# Carrying a vacuum-polarization shift from ion to ion

For hydrogen-like ions with a point nucleus, the first-order Uehling shift of the 1s level, averaged over the Dirac orbital, is

- $-650.7$ meV at $Z=30$
- $-11.67$ eV at $Z=60$

You want the shifts at $Z=26$ and $Z=80$ without integrating again. The contact value, which uses the nonrelativistic density at the nucleus, suggests scaling by $Z^4$.

1. Obtain both new shifts, correcting the $Z^4$ scaling wherever the figure requires it.
2. At what $Z$ is the local exponent $n=d\ln|\Delta E|/d\ln Z$ exactly 4? What must the two solid curves in panel (b) satisfy there? Check it from their slopes.

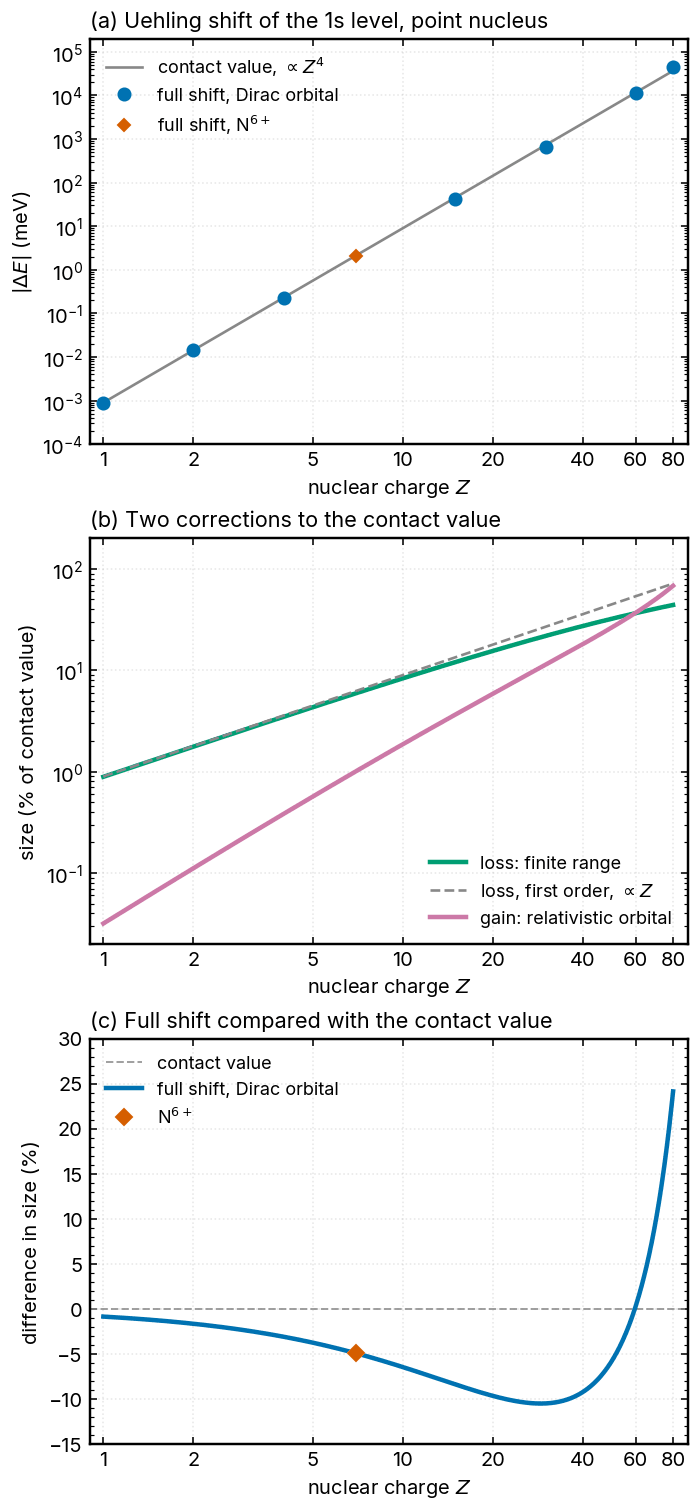

## Solution

**1.** Let $\delta$ be the fractional difference plotted in panel (c). Since the contact value is proportional to $Z^4$,

$$\frac{|\Delta E_2|}{|\Delta E_1|}=\left(\frac{Z_2}{Z_1}\right)^4\frac{1+\delta_2}{1+\delta_1}.$$

What matters is the change in $\delta$ between the two ions, not its size.

From $Z=30$ to $Z=26$ the blue curve runs along the floor of its valley, so the last factor is 1 within reading accuracy:

$$\Delta E(26)\approx-650.7\,(26/30)^4\ \text{meV}\approx-367\ \text{meV}.$$

The contact value itself would be too large here, by an amount you can read from the depth of the valley. That error cancels in the ratio.

From $Z=60$ to $Z=80$ the curve starts almost on the zero line and climbs steeply. Scaling alone gives $-11.67\,(80/60)^4=-36.9$ eV. At the right-hand end $\delta\approx0.24$, so

$$\Delta E(80)\approx-36.9\times1.24\ \text{eV}\approx-45.8\ \text{eV}.$$

This holds for a point nucleus; a real nucleus of this charge needs a finite-size correction.

**2.** Differentiating $|\Delta E|\propto Z^4(1+\delta)$ gives

$$n=4+\frac{1}{1+\delta}\frac{d\delta}{d\ln Z}.$$

Thus $n=4$ at the minimum of panel (c), just below $Z=30$. At the zero crossing near $Z=60$, where the contact value is right, $n$ is already above 4.

Write $\delta=G-L$, with $G$ the pink gain and $L$ the green loss, both as fractions. If their local exponents are $p_G$ and $p_L$, the minimum requires

$$p_G\,G=p_L\,L.$$

There, $L\approx0.21$ and $G\approx0.11$, so the pink curve must be about twice as steep as the green one on the logarithmic axes. Between $Z=20$ and $Z=40$ the loss rises from about 15.5% to 27%, and the gain from about 6% to 18%:

$$p_L\approx\frac{\ln(27/15.5)}{\ln2}\approx0.8,\qquad p_G\approx\frac{\ln(18/6)}{\ln2}\approx1.6.$$

The condition is met: the smaller correction balances the larger one in growth long before it matches it in size.